\section*{Lifetime penalty of Gaussian gate-field fluctuations}

\textbf{Premises and conventions.} A gate oxide on SiC is held at fixed temperature. Its field $E$ is uniform and counted positive when it points from the gate to the semiconductor. At constant field the oxide fails after the time
\begin{equation}
t_F(E)=A\,e^{-\gamma E},\qquad \gamma>0 .
\label{eq:emodel}
\end{equation}
This is the exponential E-model. The slope $\gamma$ refers to the natural logarithm of lifetime, and the model is taken to hold for every field that occurs. Under a varying field, damage adds linearly: a short interval $dt$ at field $E(t)$ uses up the fraction $dt/t_F(E(t))$ of the oxide's life. The damage rate follows the instantaneous field, and failure occurs when the damage
\begin{equation}
D(t)=\int_0^t\frac{dt'}{t_F(E(t'))}
\label{eq:damage}
\end{equation}
reaches 1. The mean field is $E_0$, the standard deviation of the field is $s$, and $t_0=t_F(E_0)$ is the lifetime at the mean field. The product $g=\gamma s$ is dimensionless.

\subsection*{Problem 1. From damage to lifetime}

The field repeats with period $P$. Show that the lifetime $T$ differs from the inverse of the period-averaged damage rate by less than one period. Then find that inverse rate for a field that spends half of each period at $E_0+s$ and half at $E_0-s$.

\textbf{Solution.} Let $\bar r$ be the average of $1/t_F(E(t))$ over one period. After $n$ full periods the damage is $D(nP)=nP\bar r$. Choose the whole number $n$ for which
\begin{equation}
nP\bar r\le 1<(n+1)P\bar r .
\end{equation}
The damage increases steadily with time, because its rate is positive. It therefore reaches unity at a time $T$ with $nP\le T<(n+1)P$. Dividing the inequality by $\bar r$ shows that $1/\bar r$ lies in the same interval. Hence
\begin{equation}
\left|T-\frac{1}{\bar r}\right|<P .
\label{eq:period}
\end{equation}
The quantity to average is thus the damage rate, which is the reciprocal of the lifetime.

For the two-level field, equation \eqref{eq:emodel} gives the rates $e^{g}/t_0$ and $e^{-g}/t_0$. Their average is
\begin{equation}
\bar r=\frac{1}{t_0}\,\frac{e^{g}+e^{-g}}{2}=\frac{\cosh g}{t_0},
\qquad \frac{1}{\bar r}=\frac{t_0}{\cosh g}.
\label{eq:square}
\end{equation}
Since $\cosh g>1$ for $g>0$, the time gained at the low level does not make up for the time lost at the high level.

\subsection*{Problem 2. The Gaussian average}

The field is now a stationary random process. At each instant it has a Gaussian distribution with mean $E_0$ and standard deviation $s$. Find the time $\bar T$ at which the expected damage equals 1. What would result if the lifetime were averaged in place of the damage rate?

\textbf{Solution.} Write $E=E_0+sx$, where $x$ has the standard Gaussian density $e^{-x^2/2}/\sqrt{2\pi}$. The damage rate is $e^{gx}/t_0$, and its expectation is
\begin{equation}
\langle r\rangle=\frac{1}{t_0}\int_{-\infty}^{\infty}
\frac{e^{gx-x^2/2}}{\sqrt{2\pi}}\,dx .
\end{equation}
Completing the square in the exponent gives
\begin{equation}
gx-\frac{x^2}{2}=\frac{g^2}{2}-\frac{(x-g)^2}{2}.
\label{eq:complete}
\end{equation}
The remaining integral is that of a unit-area Gaussian centred at $x=g$, so $\langle r\rangle=e^{g^2/2}/t_0$. The process is stationary, so the expected damage at time $t$ is $\langle r\rangle t$. It equals unity at
\begin{equation}
\bar T=t_0\,e^{-g^2/2}=t_F(E_0)\,e^{-(\gamma s)^2/2}.
\label{eq:main}
\end{equation}

Averaging the lifetime itself replaces $g$ by $-g$ in the integral and yields $\langle t_F\rangle=t_0e^{+g^2/2}$. That average exceeds $t_0$ and turns the penalty into a gain. It describes a collection of oxides, each held at its own constant field, while linear damage in one oxide calls for the average of $1/t_F$.

\subsection*{Problem 3. Does one oxide fail at $\bar T$?}

Equation \eqref{eq:main} was obtained from the expected damage. Let the field be a Gaussian process whose fluctuation $X(t)=(E(t)-E_0)/s$ has the correlation $\langle X(t)X(t+\tau)\rangle=e^{-|\tau|/\tau_c}$. Bound the probability that the actual lifetime $T$ deviates from $\bar T$ by a fraction $\varepsilon$ or more, with $0<\varepsilon<1$.

\textbf{Solution.} Let $\rho$ be the correlation between the fluctuations $X$ and $X'$ at two times. Their sum is Gaussian with variance $2+2\rho$. The Gaussian average of Problem 2, applied to this sum, gives
\begin{equation}
\left\langle e^{g(X+X')}\right\rangle=e^{g^2(1+\rho)} .
\label{eq:pair}
\end{equation}
Subtract the squared mean $e^{g^2}$ and divide by $t_0^2$. With $\bar T=t_0e^{-g^2/2}$, the covariance of the two damage rates is $(e^{g^2\rho}-1)/\bar T^2$. The variance of $D(t)$ is the double integral of this covariance over both times. It depends on their separation $\tau$ alone, and therefore
\begin{equation}
\mathrm{Var}\,D(t)=\frac{2}{\bar T^2}\int_0^t(t-\tau)
\left(e^{g^2e^{-\tau/\tau_c}}-1\right)d\tau .
\end{equation}
The bracket is positive. Replacing $t-\tau$ by $t$ and extending the upper limit to infinity can then raise the value but cannot lower it:
\begin{equation}
\mathrm{Var}\,D(t)\le\frac{2\tau_cK\,t}{\bar T^2},\qquad
K=\int_0^\infty\left(e^{g^2e^{-u}}-1\right)du
=\sum_{n=1}^{\infty}\frac{g^{2n}}{n\,n!}.
\label{eq:K}
\end{equation}
The series follows from expanding the outer exponential and using $\int_0^\infty e^{-nu}du=1/n$.

Because $D$ increases with time, $T\le(1-\varepsilon)\bar T$ means that $D\ge1$ at the time $(1-\varepsilon)\bar T$. The expected damage there is $1-\varepsilon$, so $D$ lies at least $\varepsilon$ above its mean. Likewise, $T\ge(1+\varepsilon)\bar T$ means that $D$ lies at least $\varepsilon$ below its mean at the time $(1+\varepsilon)\bar T$. Chebyshev's inequality bounds each probability by the variance divided by $\varepsilon^2$. The two bounds are $2\tau_cK(1\mp\varepsilon)/(\varepsilon^2\bar T)$, and their sum is
\begin{equation}
\mathrm{Prob}\left(\left|\frac{T}{\bar T}-1\right|\ge\varepsilon\right)
\le\frac{4\tau_cK}{\varepsilon^2\,\bar T}.
\label{eq:cheb}
\end{equation}
For fixed $g$ and $\varepsilon$ the right side tends to zero as $\tau_c/\bar T$ tends to zero. In this limit equation \eqref{eq:main} gives the lifetime of a single oxide as well as the time of unit expected damage.

\subsection*{Problem 4. Which fields do the damage?}

Find the constant field that gives the lifetime $\bar T$. Then find the distribution of fields weighted by the damage they cause, and the share $S_k$ of the expected damage that comes from fields between $E_0-ks$ and $E_0+ks$.

\textbf{Solution.} Setting $t_F(E_{\mathrm{eq}})=\bar T$ gives $\gamma(E_{\mathrm{eq}}-E_0)=g^2/2$, hence
\begin{equation}
E_{\mathrm{eq}}=E_0+\frac{\gamma s^2}{2}.
\label{eq:eq}
\end{equation}

The weighted density of $x$ is the Gaussian density times $e^{gx}$, divided by the normalising factor $e^{g^2/2}$. By equation \eqref{eq:complete} it equals
\begin{equation}
w(x)=\frac{1}{\sqrt{2\pi}}\,e^{-(x-g)^2/2}.
\end{equation}
This is again a Gaussian of unit width, now centred at $x=g$. In terms of the field, the damage-weighted mean is $E_0+\gamma s^2$ and the standard deviation remains $s$. The shift of the weighted mean is twice the shift of the equivalent constant field.

Integrating $w$ from $-k$ to $k$ gives
\begin{equation}
S_k=\frac12\left[\mathrm{erf}\left(\frac{k-g}{\sqrt2}\right)
+\mathrm{erf}\left(\frac{k+g}{\sqrt2}\right)\right].
\label{eq:share}
\end{equation}
This share identifies the interval of fields in which the E-model places the damage.

\subsection*{Problem 5. Same rms value, different waveform}

Compare three fluctuations with the same mean $E_0$ and standard deviation $s$: the square wave of Problem 1, a sine wave, and Gaussian noise. Rank their average damage rates for $g>0$.

\textbf{Solution.} A sine wave of standard deviation $s$ has amplitude $s\sqrt{2}$. Its average damage rate, in units of $1/t_0$, is
\begin{equation}
\frac{1}{\pi}\int_0^\pi e^{g\sqrt{2}\cos\theta}\,d\theta=I_0(g\sqrt{2}),
\label{eq:sine}
\end{equation}
where $I_0$ is the modified Bessel function of order zero. The three relative rates have the power series
\begin{equation}
\cosh g=\sum_{n=0}^\infty\frac{g^{2n}}{(2n)!},\quad
I_0(g\sqrt{2})=\sum_{n=0}^\infty\frac{g^{2n}}{2^n(n!)^2},\quad
e^{g^2/2}=\sum_{n=0}^\infty\frac{g^{2n}}{2^n\,n!}.
\end{equation}
The denominators can be compared term by term. Separating even and odd factors gives $(2n)!=2^n n!\,(1\cdot3\cdots(2n-1))$. Each odd factor satisfies $2j-1\ge j$ for $j\ge1$, so the product of odd factors is at least $n!$. Therefore
\begin{equation}
(2n)!\ \ge\ 2^n(n!)^2\ \ge\ 2^n\,n! .
\end{equation}
In the terms of order $g^4$ the first number is three times the last and the second is twice the last, so the inequalities are strict there. It follows that
\begin{equation}
\cosh g<I_0(g\sqrt{2})<e^{g^2/2}.
\label{eq:rank}
\end{equation}
Gaussian noise carries the largest penalty of the three. All three series begin with $1+g^2/2$, so the waveform enters first in the term of order $g^4$.

The lifetimes for the three waveforms nearly coincide at small $g$ and then separate, with Gaussian noise giving the shortest lifetime for every $g>0$. The curves show the inverse of the average damage rate, in units of $t_0$, against $g=\gamma s$, with the same mean field $E_0$ and the same standard deviation $s$ for all three waveforms at each $g$.

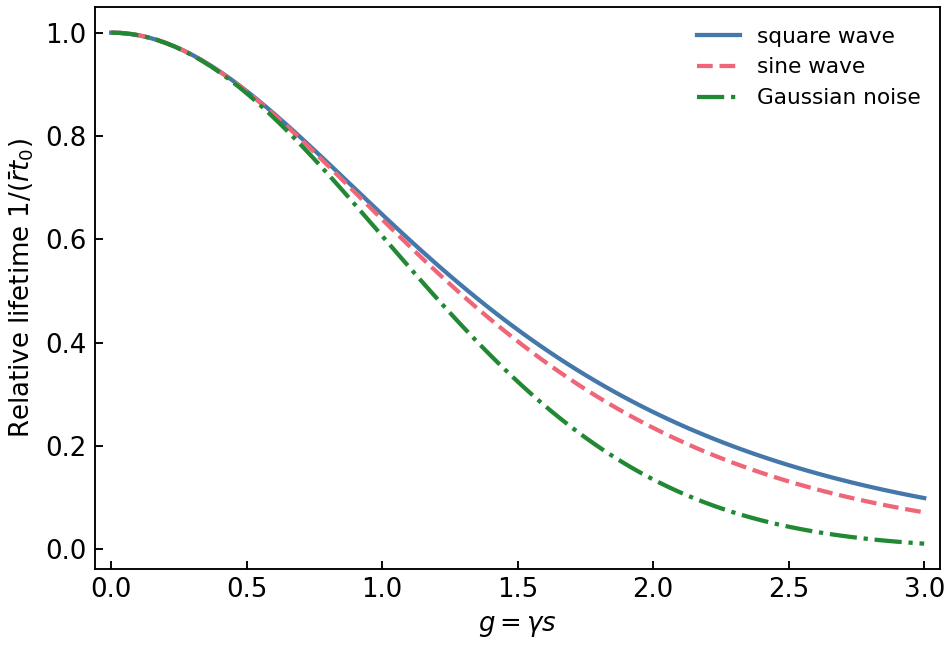

\subsection*{Problem 6. Gate voltage and noise budget}

The voltage across an oxide of thickness $d$ has mean $V_0$ and Gaussian noise of rms value $v$ about that mean. Express the penalty in these quantities. Find the noise $v_p$ that costs a fraction $p$ of the lifetime, and the reduction $\Delta V$ of the mean voltage that restores the noise-free lifetime.

\textbf{Solution.} The uniform field is voltage divided by thickness, so $E_0=V_0/d$ and $s=v/d$. Equation \eqref{eq:main} becomes
\begin{equation}
\frac{\bar T}{t_0}=\exp\left[-\frac{1}{2}\left(\frac{\gamma v}{d}\right)^2\right].
\label{eq:volt}
\end{equation}
Setting this ratio equal to $1-p$ and solving for the noise gives
\begin{equation}
v_p=\frac{d}{\gamma}\sqrt{-2\ln(1-p)} .
\label{eq:budget}
\end{equation}
Lowering the mean voltage by $\Delta V$ multiplies the lifetime by $e^{\gamma\Delta V/d}$. This factor cancels the penalty when
\begin{equation}
\Delta V=\frac{1}{2}\,\frac{\gamma v^2}{d}.
\label{eq:derate}
\end{equation}
The required reduction grows with the square of the noise voltage.

\subsection*{Problem 7. A gate drive with supply noise}

A SiC transistor has a 40 nm gate oxide. Its gate is held at a mean of 15 V, with Gaussian supply noise of 0.3 V rms about that mean. The whole gate voltage is taken to drop across the oxide. The model oxide has an assumed slope $\gamma$ of 40 nm/V, an assumed lifetime $t_0$ of 6 × 10⁸ s at the mean field, and noise with an assumed correlation time $\tau_c$ of 0.001 s. Find the lifetime with noise, check that it applies to a single oxide, and state the noise budget.

\textbf{Solution.} \emph{Field and penalty.} The mean field is 0.375 V/nm and its standard deviation is 0.00750 V/nm. The product of the standard deviation and the slope is $g=\gamma v/d$, which is 0.300. Equation \eqref{eq:volt} gives a lifetime ratio of 0.9560, a loss of 4.40 \%. The lifetime falls from 6 × 10⁸ s to 5.74 × 10⁸ s.

\emph{Single oxide.} The series in equation \eqref{eq:K} gives $K$ equal to 0.0921. For a relative deviation $\varepsilon$ of 0.001, the bound \eqref{eq:cheb} on the probability is 6.4 × 10⁻⁷. Within this model, a single oxide therefore fails within that fraction of $\bar T$, except with a probability no larger than this bound.

\emph{Voltages that matter.} The equivalent constant voltage is 15.045 V, and the damage-weighted mean voltage is 15.090 V. Take $k$ equal to 4 in equation \eqref{eq:share}. Voltages outside the interval from 13.8 V to 16.2 V then contribute a fraction 1.2 × 10⁻⁴ of the expected damage.

\emph{Waveform.} At the same rms value, the lifetime ratio from the average damage rate would be 0.95663 for a square wave and 0.95647 for a sine wave. For Gaussian noise it is 0.95600, the lowest of the three, in line with equation \eqref{eq:rank}.

\emph{Budget.} Equation \eqref{eq:budget} limits the noise to 0.142 V rms if the loss is to stay at 1 \%. If the noise stays at 0.3 V rms, equation \eqref{eq:derate} asks for a mean voltage lower by 0.0450 V to recover $t_0$.

\emph{Dependence on the slope.} The exponent in equation \eqref{eq:volt} is quadratic in $\gamma$. The table repeats the calculation for two further assumed slopes, with the same oxide thickness and noise.

\begin{center}
\begin{tabular}{ccc}
$\gamma$ (nm/V) & $\bar T/t_0$ & loss (\%) \\
\hline
20 & 0.9888 & 1.12 \\
40 & 0.9560 & 4.40 \\
60 & 0.9037 & 9.63 \\
\end{tabular}
\end{center}

For the assumed slope of 40 nm/V, the result for this gate drive is
\begin{equation}
\bar T=t_F\left(\frac{V_0}{d}\right)
\exp\left[-\frac{1}{2}\left(\frac{\gamma v}{d}\right)^2\right],
\end{equation}
with the exponential factor equal to 0.9560.